# Depletion term in the threshold of a fully depleted cylindrical wire

## Question

A long semiconductor wire of radius $R$ contains $N$ acceptors per unit volume. It is surrounded by a coaxial insulator of thickness $t$ and by a metal gate, and it is fully depleted.

- **(a)** By integrating Poisson's equation, find the potential drop between the axis and the surface, the drop across the insulator, and the depletion term in the threshold voltage.
- **(b)** Obtain the same results by summing the Coulomb potentials of all charges.
- **(c)** State what each route assumes.
- **(d)** Show how the two drops enter the threshold under different criteria, and find their limits as the wire shrinks.
- **(e)** Evaluate them for a vertical silicon pillar of radius 30 nm doped with 2 × 10¹⁷ acceptors per cm³.

## Premises and conventions

SI units are used, $q>0$ is the elementary charge, and $r$ is the distance from the axis. Both routes start from four premises.

- **P1, geometry.** The structure is infinitely long, and neither charge nor potential depends on the axial coordinate or on the azimuth. The semiconductor fills $r<R$, the insulator fills $R<r<b$ with $b=R+t$, and the gate is an equipotential conductor beginning at $r=b$.
- **P2, dielectrics.** Semiconductor and insulator are linear, isotropic and homogeneous, with static permittivities $\varepsilon_s=\kappa_s\varepsilon_0$ and $\varepsilon_{ox}=\kappa_{ox}\varepsilon_0$.
- **P3, full depletion.** The acceptors are all ionised and are treated as a continuous, uniform charge density $-qN$. Mobile electrons and holes are omitted from the charge.
- **P4, clean insulator.** There is no free charge in the insulator or at its interface with the semiconductor.

"Free" charge means all charge other than polarisation charge, so it includes the ionised acceptors. By P3 the free charge of the wire per unit length is

$$\lambda=-qN\pi R^2 .$$

The Fermi level of the wire is fixed by the source. The potential $\psi$ is zero at flat band, where the wire is neutral. The work-function difference between gate and wire is absorbed in the flat-band voltage $V_{FB}$, so that $\psi(b)=V_G-V_{FB}$ at gate voltage $V_G$. With $\psi_0=\psi(0)$ and $\psi_s=\psi(R)$, the two drops are defined as

$$\Delta\psi=\psi_s-\psi_0,\qquad V_{ox}=\psi(b)-\psi_s .$$

These definitions give

$$V_G=V_{FB}+\psi_s+V_{ox}=V_{FB}+\psi_0+\Delta\psi+V_{ox}. \tag{1}$$

The threshold $V_T$ is defined as the gate voltage at which the surface potential reaches a prescribed value $\psi_T>0$ that does not depend on $R$:

$$V_T=V_{FB}+\psi_T+V_{ox}. \tag{2}$$

The capacitance $C_{ox}$ is taken **per unit channel area**, the channel area being the semiconductor surface, $2\pi R$ per unit length. If $Q_G$ is the gate charge divided by this area, then $C_{ox}=Q_G/V_{ox}$.

## (a) First route: Poisson's equation as a boundary-value problem

**Step 1. Potential in the wire.** By P1 the Laplacian reduces to its radial part. With the charge density of P3, Poisson's equation reads

$$\frac1r\frac{d}{dr}\left(r\frac{d\psi}{dr}\right)=\frac{qN}{\varepsilon_s},\qquad r<R .$$

Multiplying by $r$ and integrating once gives

$$r\frac{d\psi}{dr}=\frac{qNr^2}{2\varepsilon_s}+A .$$

The constant $A$ would contribute a term $A\ln r$ to the potential. The potential is required to be finite on the axis, so $A=0$. A second integration gives

$$\psi(r)=\psi_0+\frac{qNr^2}{4\varepsilon_s}. \tag{3}$$

The potential has its minimum on the axis. The radial field $E_r=-d\psi/dr=-qNr/(2\varepsilon_s)$ points inward, towards the negative acceptors. Setting $r=R$ in (3) gives the centre-to-surface drop:

$$\Delta\psi=\frac{qNR^2}{4\varepsilon_s}. \tag{4}$$

**Step 2. Potential in the insulator.** By P4 the right-hand side of Poisson's equation is zero for $R<r<b$, so $r\,d\psi/dr$ equals a constant $K$. Continuity of the potential at $r=R$ then gives

$$\psi(r)=\psi_s+K\ln\frac rR. \tag{5}$$

**Step 3. Matching.** The interface carries no free charge, so the radial displacement $-\varepsilon\,d\psi/dr$ is continuous there. Inserting the slopes of (3) and (5),

$$\varepsilon_s\,\frac{qNR}{2\varepsilon_s}=\varepsilon_{ox}\,\frac KR,\qquad\text{so}\qquad K=\frac{qNR^2}{2\varepsilon_{ox}} .$$

The permittivity of the semiconductor has cancelled. Setting $r=b$ in (5) gives the insulator drop:

$$V_{ox}=\frac{qNR^2}{2\varepsilon_{ox}}\ln\left(1+\frac tR\right). \tag{6}$$

**Step 4. Capacitance.** The normal pointing out of the gate metal is directed towards the axis. The charge per unit area of the gate's own surface is therefore $-\varepsilon_{ox}E_r(b)=\varepsilon_{ox}K/b$. Multiplying by $2\pi b$ gives the charge per unit length, and dividing by $2\pi R$ refers it to the channel area:

$$Q_G=\frac{\varepsilon_{ox}K}{R}=\frac{qNR}{2}.$$

In the ratio of $Q_G$ to $V_{ox}=K\ln(b/R)$ the constant $K$ cancels, leaving

$$C_{ox}=\frac{\varepsilon_{ox}}{R\ln(1+t/R)}. \tag{7}$$

**Result.** Writing $V_{ox}=Q_G/C_{ox}$ and using (2),

$$\boxed{\;\Delta\psi=\frac{qNR^2}{4\varepsilon_s},\qquad V_{ox}=\frac{qNR}{2C_{ox}},\qquad V_T=V_{FB}+\psi_T+\frac{qNR}{2C_{ox}}\;} \tag{8}$$

The last term of $V_T$ is the depletion term. Its factor $R/2$ is the volume of the wire divided by its surface area.

## (b) Second route: summing Coulomb potentials

In this route every charge, free or bound, is a source in vacuum, and the dielectrics are represented by their polarisation charges. No result of part (a) is used.

**Step 1. A straight filament.** Let a filament parallel to the axis carry charge $\mu$ per unit length. By Coulomb's law, its potential at distance $s$, relative to that at a reference distance $\ell$, is

$$\frac{\mu}{4\pi\varepsilon_0}\int_{-\infty}^{\infty}\left[\frac1{\sqrt{s^2+z^2}}-\frac1{\sqrt{\ell^2+z^2}}\right]dz=-\frac{\mu}{2\pi\varepsilon_0}\ln\frac s\ell. \tag{9}$$

To obtain the right-hand side, integrate from $-Z$ to $Z$. This gives $2\,\mathrm{arsinh}(Z/s)-2\,\mathrm{arsinh}(Z/\ell)$, which tends to $2\ln(\ell/s)$ as $Z\to\infty$. The choice of $\ell$ adds a constant to the potential and cancels from every difference.

**Step 2. A thin shell.** Spread the charge $\mu$ evenly over a cylinder of radius $a$. A filament of this shell at azimuth $\theta$ from the point of observation lies at a distance $s$ given by

$$s^2=r^2+a^2-2ra\cos\theta .$$

Let $r_>$ be the larger of $r$ and $a$, and let $u\le1$ be the smaller divided by the larger. Then $s=r_>\,|1-ue^{i\theta}|$. For $u<1$ the logarithmic series gives

$$\ln\left|1-ue^{i\theta}\right|=-\sum_{m=1}^{\infty}\frac{u^m}{m}\cos m\theta ,$$

and every term has zero mean over $\theta$. For $u=1$ the modulus is $2\sin(\theta/2)$. Its logarithm also has zero mean, because $\int_0^{\pi/2}\ln\sin x\,dx=-(\pi/2)\ln2$. The mean of $\ln(s/\ell)$ is therefore $\ln(r_>/\ell)$, and the shell produces the potential

$$\psi_{\rm shell}(r)=-\frac{\mu}{2\pi\varepsilon_0}\ln\frac{\max(r,a)}{\ell}. \tag{10}$$

A shell thus contributes a constant potential inside itself and a radial field $\mu/(2\pi\varepsilon_0r)$ outside.

**Step 3. The polarisation charges.** Let $\lambda_f(r)$ be the free charge and $\Lambda(r)$ the total charge, free plus bound, per unit length within radius $r$. By P1 all charge can be divided into shells, and adding their fields gives $E_r=\Lambda/(2\pi\varepsilon_0r)$.

Where the dielectric constant is $\kappa$, the polarisation is $P_r=(\kappa-1)\varepsilon_0E_r$. It displaces a charge $2\pi rP_r$ per unit length outward through the cylinder of radius $r$, leaving inside it the bound charge $-2\pi rP_r=-(\kappa-1)\Lambda$. Hence

$$\Lambda=\lambda_f-(\kappa-1)\Lambda,\qquad\text{so}\qquad\Lambda(r)=\frac{\lambda_f(r)}{\kappa}. \tag{11}$$

Equation (11) locates the sources.

- In the wire, $\lambda_f=\lambda r^2/R^2$. The total charge density is uniform and equal to $-qN/\kappa_s$, which amounts to $\lambda/\kappa_s$ per unit length.
- In the insulator, $\Lambda=\lambda/\kappa_{ox}$ is independent of $r$, so its volume holds no net charge.
- At $r=R$, the jump of $\Lambda$ is a sheet of bound charge, of amount per unit length

$$\lambda_b=\lambda\left(\frac1{\kappa_{ox}}-\frac1{\kappa_s}\right). \tag{12}$$

The remaining charge, free and bound, lies on the shell $r=b$. By (10) it contributes the same potential at every $r\le b$, so it enters neither drop.

**Step 4. Sum for the centre-to-surface drop.** The part of the wire between $a$ and $a+da$ is a shell with

$$d\mu=-\frac{qN}{\kappa_s}\,2\pi a\,da .$$

By (10) it contributes $-d\mu\,\ln(R/a)/(2\pi\varepsilon_0)$ to $\psi(R)-\psi(0)$. The sheet $\lambda_b$ has $a=R$ and contributes zero. The sum over shells is

$$\Delta\psi=\frac{qN}{\varepsilon_s}\int_0^Ra\ln\frac Ra\,da .$$

Integration by parts gives

$$\int_0^Ra\ln\frac Ra\,da=\left[\frac{a^2}{2}\ln\frac Ra\right]_0^R+\int_0^R\frac a2\,da=\frac{R^2}{4},$$

since the bracket vanishes at both ends. Therefore

$$\Delta\psi=\frac{qNR^2}{4\varepsilon_s}. \tag{13}$$

**Step 5. Sum for the insulator drop.** By (10), every shell with $a\le R$ contributes to $\psi(b)-\psi(R)$ its charge multiplied by the same factor, $-\ln(b/R)/(2\pi\varepsilon_0)$. These shells together carry $\lambda/\kappa_s+\lambda_b=\lambda/\kappa_{ox}$, so

$$V_{ox}=-\frac{\lambda}{2\pi\varepsilon_{ox}}\ln\frac bR=\frac{qNR^2}{2\varepsilon_{ox}}\ln\left(1+\frac tR\right). \tag{14}$$

**Step 6. Gate charge and threshold.** Within the metal the field and the polarisation are zero. A cylinder drawn there encloses no total charge and no net bound charge, and hence no net free charge. The gate therefore carries $-\lambda$ per unit length, and

$$Q_G=-\frac{\lambda}{2\pi R}=\frac{qNR}{2}.$$

Dividing by (14) gives $C_{ox}=\varepsilon_{ox}/[R\ln(1+t/R)]$, so that $V_{ox}=qNR/(2C_{ox})$. Together with (13) and the definition (2), this reproduces all three statements of (8).

## (c) What each route assumes

**Both routes** use P1 to P4. Premise P1 excludes fields from source and drain, and P3 excludes the discreteness of the dopants and the charge of mobile carriers. The routes are independent as calculations: they share these premises, and neither borrows an intermediate result from the other.

**The first route** assumes the local equation in each medium, a finite potential on the axis, and continuity of potential and radial displacement at the interface. Polarisation charge is contained in the permittivities and is not calculated.

Finiteness on the axis and continuity of displacement each state that a certain charge is absent. Keeping $A\neq0$ would place a free line charge $-2\pi\varepsilon_sA$ on the axis. A free charge $Q_f$ per unit area at the interface would change the matching condition to

$$\frac{\varepsilon_{ox}K}{R}=\frac{qNR}{2}-Q_f .$$

This would add $-Q_f/C_{ox}$ to $V_{ox}$ and to $V_T$, and would leave $\Delta\psi$ unchanged.

**The second route** assumes Coulomb's law, superposition, and a polarisation proportional to the local field. It needs infinite filaments in (9) and rotational symmetry of both free and bound charge in (10). It imposes no condition on the axis and no matching condition, because the sum over shells is finite on the axis and the interface is represented by the sheet (12).

Equations (9) to (12) do not depend on the doping being uniform. For a radial profile $N(a)$, Steps 4 and 5 become

$$\Delta\psi=\frac q{\varepsilon_s}\int_0^RN(a)\,a\ln\frac Ra\,da,\qquad V_{ox}=\frac q{RC_{ox}}\int_0^RN(a)\,a\,da. \tag{15}$$

The insulator drop is thus fixed by the number of acceptors per unit length, whatever their radial distribution. The centre-to-surface drop weights each acceptor by $\ln(R/a)$, so its coefficient $1/4$ rests on uniformity.

**Condition for full depletion.** In the depletion approximation, holes are taken to be absent wherever $\psi>0$. By (3) the potential is lowest on the axis, so P3 requires at threshold that $\psi_0=\psi_T-\Delta\psi\ge0$. By (4) this is

$$R\le R_{\max}=\sqrt{\frac{4\varepsilon_s\psi_T}{qN}}. \tag{16}$$

## (d) Threshold criteria and the thin-wire limit

**Which drops appear.** With the surface criterion (2), $\Delta\psi$ does not appear in $V_T$, although it sets the condition (16). If the threshold is instead defined by the axis potential reaching $\psi_T$, the second form of (1) gives

$$V_T^{\rm axis}=V_{FB}+\psi_T+\frac{qNR^2}{4\varepsilon_s}+\frac{qNR}{2C_{ox}}. \tag{17}$$

For a wire with $N$ donors per unit volume, the charge and both drops change sign. In the depletion approximation its conducting neutral core disappears when the wire is fully depleted with $\psi_0=0$. By (1) this happens at

$$V_T^{\rm donor}=V_{FB}-\frac{qNR^2}{4\varepsilon_s}-\frac{qNR}{2C_{ox}}. \tag{18}$$

**Limit of small radius.** Hold $N$, $t$ and the permittivities fixed. By (4), $\Delta\psi$ vanishes as $R^2$. In the insulator drop $C_{ox}$ itself depends on $R$, so the limit is taken in (6). The inequality $\ln(1+x)<x$ for $x>0$ gives

$$0<V_{ox}<\frac{qNRt}{2\varepsilon_{ox}}. \tag{19}$$

The upper bound tends to zero with $R$. Under P1 to P4, **both drops vanish as the wire shrinks**, and both (2) and (17) tend to $V_{FB}+\psi_T$. The bound in (19) is the value obtained by replacing $C_{ox}$ with $\varepsilon_{ox}/t$, so that replacement overstates the depletion term by the factor $(t/R)/\ln(1+t/R)$.

Differentiating (6) gives the sensitivity of the threshold (2) to the radius:

$$\frac{dV_T}{dR}=\frac{qNR}{2\varepsilon_{ox}}\left[2\ln\left(1+\frac tR\right)-\frac t{R+t}\right]. \tag{20}$$

This is positive because $\ln(1+x)>x/(1+x)$ for $x>0$. The threshold therefore falls monotonically as the radius is reduced.

**Which drop is larger.** Dividing (6) by (4),

$$\frac{V_{ox}}{\Delta\psi}=\frac{2\kappa_s}{\kappa_{ox}}\ln\left(1+\frac tR\right). \tag{21}$$

The ratio is independent of the doping and grows without bound as $R\to0$, so the insulator drop vanishes more slowly. The drops are equal at

$$R^*=\frac{t}{\exp[\kappa_{ox}/(2\kappa_s)]-1}, \tag{22}$$

and the insulator drop is the larger for $R<R^*$.

## (e) The silicon pillar

**Data.** The radius is 30 nm, the acceptor density is 2 × 10¹⁷ cm⁻³, and the temperature is taken as 300 K. The static dielectric constant of silicon is 11.7 (compiled value, Ioffe Institute).

The following are assumed parameters of a model device: an insulator of thickness 3 nm and dielectric constant 3.9, an intrinsic carrier density $n_i$ of 1 × 10¹⁰ cm⁻³, and a threshold at which the surface electron density is a fraction $f$ = 0.01 of $N$. Results that depend on these parameters belong to the model.

**The two drops.** The pillar holds $N\pi R^2$ = 0.565 acceptors per nanometre of height, so $Q_G$ = 4.81 × 10⁻⁴ C/m². Equation (4) gives

$\Delta\psi$ = **69.6 mV**.

For the model insulator, (7) gives $C_{ox}$ = 0.0121 F/m². The depletion term is then

$V_{ox}=Q_G/C_{ox}$ = **39.8 mV**.

The sum of the drops, which enters (17) and (18), is 109 mV. By (20), the threshold (2) changes by 1.39 mV per nanometre of radius. Using $\varepsilon_{ox}/t$ for $C_{ox}$ would overstate $V_{ox}$ by 4.9 per cent.

**Threshold.** Take Boltzmann statistics with $N\gg n_i$, and write $\phi_t=k_BT/q$. The carrier densities are

$$n=\frac{n_i^2}{N}\,e^{\psi/\phi_t},\qquad p=N\,e^{-\psi/\phi_t}.$$

The criterion $n(R)=fN$ gives

$$\psi_T=\phi_t\ln\frac{fN^2}{n_i^2},$$

which is 0.750 V. By (8), $V_T-V_{FB}$ = **0.790 V**.

**Check of P3.** Equation (16) gives $R_{\max}$ = 98.5 nm, which exceeds the radius of the pillar. At threshold the axis potential is 0.681 V. The hole density is greatest there, and $p/N$ = 3.7 × 10⁻¹².

On the potential (3), the electron density at threshold is $n=fN\exp[-\gamma(1-r^2/R^2)]$, where $\gamma=\Delta\psi/\phi_t$ = 2.69. With $x=r/R$, its mean over the cross-section is

$$\frac{\bar n}{N}=f\int_0^1 2x\,e^{-\gamma(1-x^2)}\,dx=f\,\frac{1-e^{-\gamma}}{\gamma}. \tag{23}$$

This is 0.35 per cent. Inserting these electrons into (15) as additional negative charge raises $V_{ox}$ by that fraction. It raises $\Delta\psi$ by less than the fraction $f$, since $n\le fN$ and the weight in the integral is not negative.

For $f=1$, that is $\psi_T=2\phi_t\ln(N/n_i)$, equation (23) would give an omitted electron charge of 35 per cent of the acceptor charge. The size of the charge omitted in P3 therefore depends on the threshold criterion as well as on the radius and doping.

**Shrinking the pillar.** At the same doping and with the same model insulator, (4) and (6) give the following values.

| $R$ (nm) | $\Delta\psi$ (mV) | $V_{ox}$ (mV) | $V_{ox}/\Delta\psi$ |
|---|---|---|---|
| 30 | 69.6 | 39.8 | 0.572 |
| 20 | 30.9 | 25.9 | 0.839 |
| 10 | 7.73 | 12.2 | 1.57 |
| 5 | 1.93 | 5.45 | 2.82 |

By (22) the drops are equal at $R^*$ = 16.5 nm. The centre-to-surface drop is the larger in the first two rows, the insulator drop is the larger in the last two, and both decrease with the radius.

Shrinking the pillar in (4) and (6) gives the two drops plotted here on logarithmic axes, with $N$ = 2 × 10¹⁷ cm⁻³, $t$ = 3 nm, $\kappa_s$ = 11.7 and $\kappa_{ox}$ = 3.9 held fixed. The drop $\Delta\psi$ falls as $R^2$, whereas $V_{ox}$ falls more slowly and is the larger below $R^*$ = 16.5 nm. The bound (19), obtained by using $\varepsilon_{ox}/t$ for $C_{ox}$, lies close to $V_{ox}$ for $R\gg t$ and overstates it by a growing factor as the wire becomes thinner.

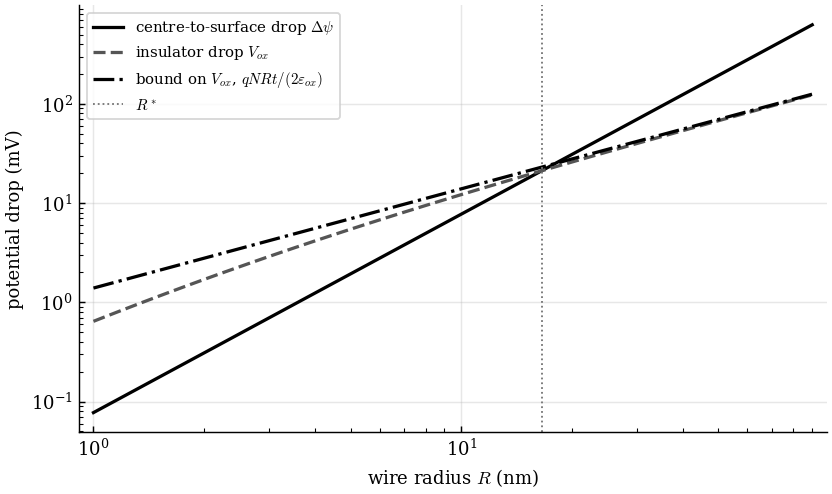

